# A moment that weakens when its peak grows

An electron moves in a weak triangular potential of strength $V_0$, a model crystal that stands for no material. The potential's shape is fixed and has no inversion symmetry. At the zone corner K, three plane waves have equal energy, and the potential mixes them. Inversion symmetry would cancel the orbital magnetic moment $m$ of any non-degenerate band; without it, the second band has a moment around K. It is negative here, so $-m$ is plotted. The wave vector measured from K is $\delta\mathbf k$. The lower panels average $m$ over a Gaussian packet centred at K, with standard deviation $\sigma$ in each direction of $\mathbf k$.

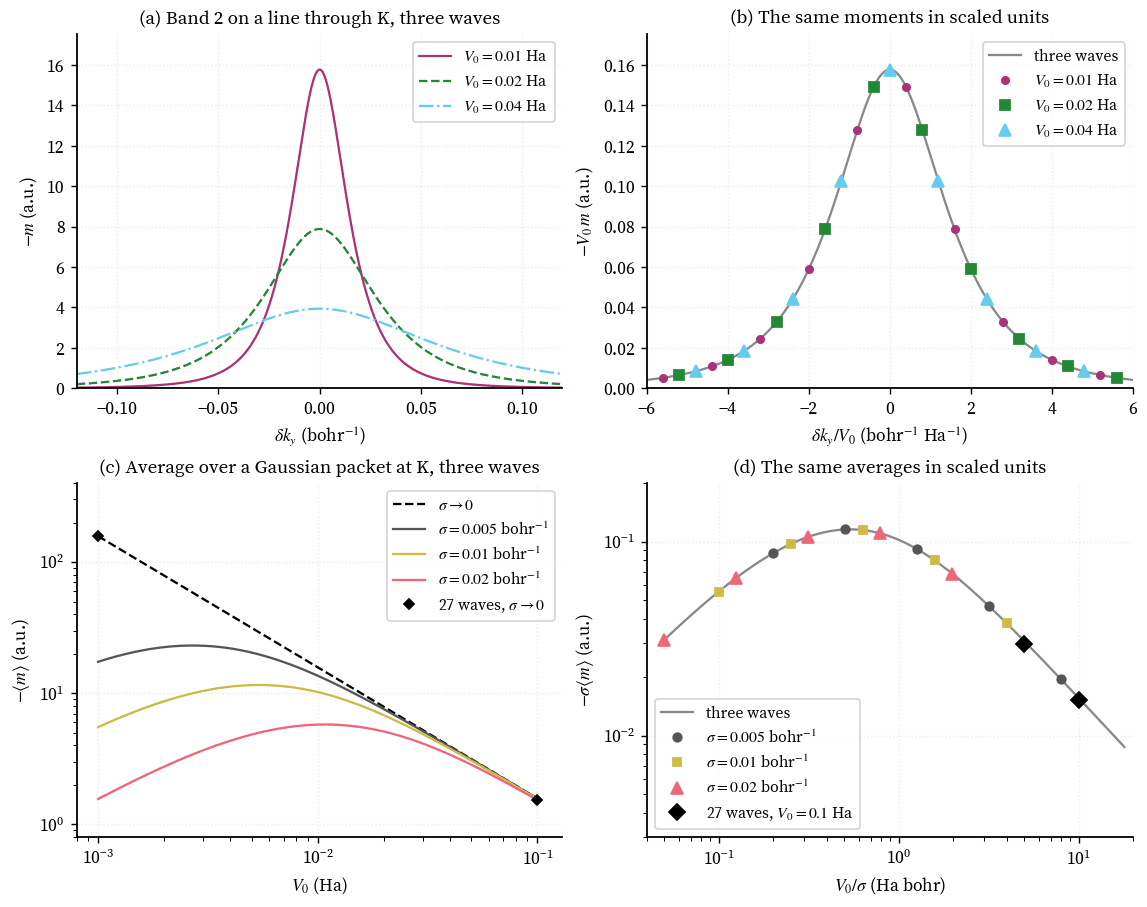

## Finding the law

**Panel (a), magenta and green peaks.** Compare their heights, then their widths at half height. One ratio undoes the other, so the area under the curve stays the same as $V_0$ changes.

**Panel (b), the single curve.** Near K, the waves' energies separate in proportion to $\delta k$, while the potential couples them in proportion to $V_0$. Only the ratio matters for the mixing, and the gaps at K set the height:

$$m=\frac{1}{V_0}\,f\!\left(\frac{\delta\mathbf k}{V_0}\right).$$

**Panel (c), left edge.** Follow the dashed line and the salmon curve towards small $V_0$: they part company. Panel (a) was a cut along a line, but a packet occupies a plane. The peak has height $\sim 1/V_0$ and covers an area $\sim V_0^2$, so its volume shrinks as $V_0$. Once the peak is much narrower than the packet, this gives

$$-\langle m\rangle\propto\frac{V_0}{\sigma^2}.$$

The salmon curve is still approaching this limit at the edge of the panel. The moment at K diverges while the packet's average dies out, which is how the free electron, with no such moment, is recovered.

**Panel (c), black diamonds.** These come from 27 plane waves instead of three. The close match at the right end owes much to opposite changes in the two gaps around the band, so it is no licence to extend the law to stronger potentials.

## Using it

**Panel (d), the summit.** All packet widths share one curve, so one summit serves them all. Read its two coordinates, $x^*$ and $y^*$. For any $\sigma$ within the weak-potential range, the best potential and the largest average are

$$V_0^*=x^*\sigma,\qquad -\langle m\rangle_{\max}=\frac{y^*}{\sigma}.$$

Now take a packet that is not drawn, $\sigma=0.04$ bohr$^{-1}$. Check your result by a second route: start from the salmon maximum in (c), double its $V_0$ and halve its height. Both routes should lead to about 0.02 Ha and slightly under 3 a.u.

**Panel (c), the three maxima.** With a smooth, constant phase, the packet's spatial standard deviation is $1/(2\sigma)$. A packet twice as wide in space can therefore reach twice the average moment, but it needs a potential half as strong to do so.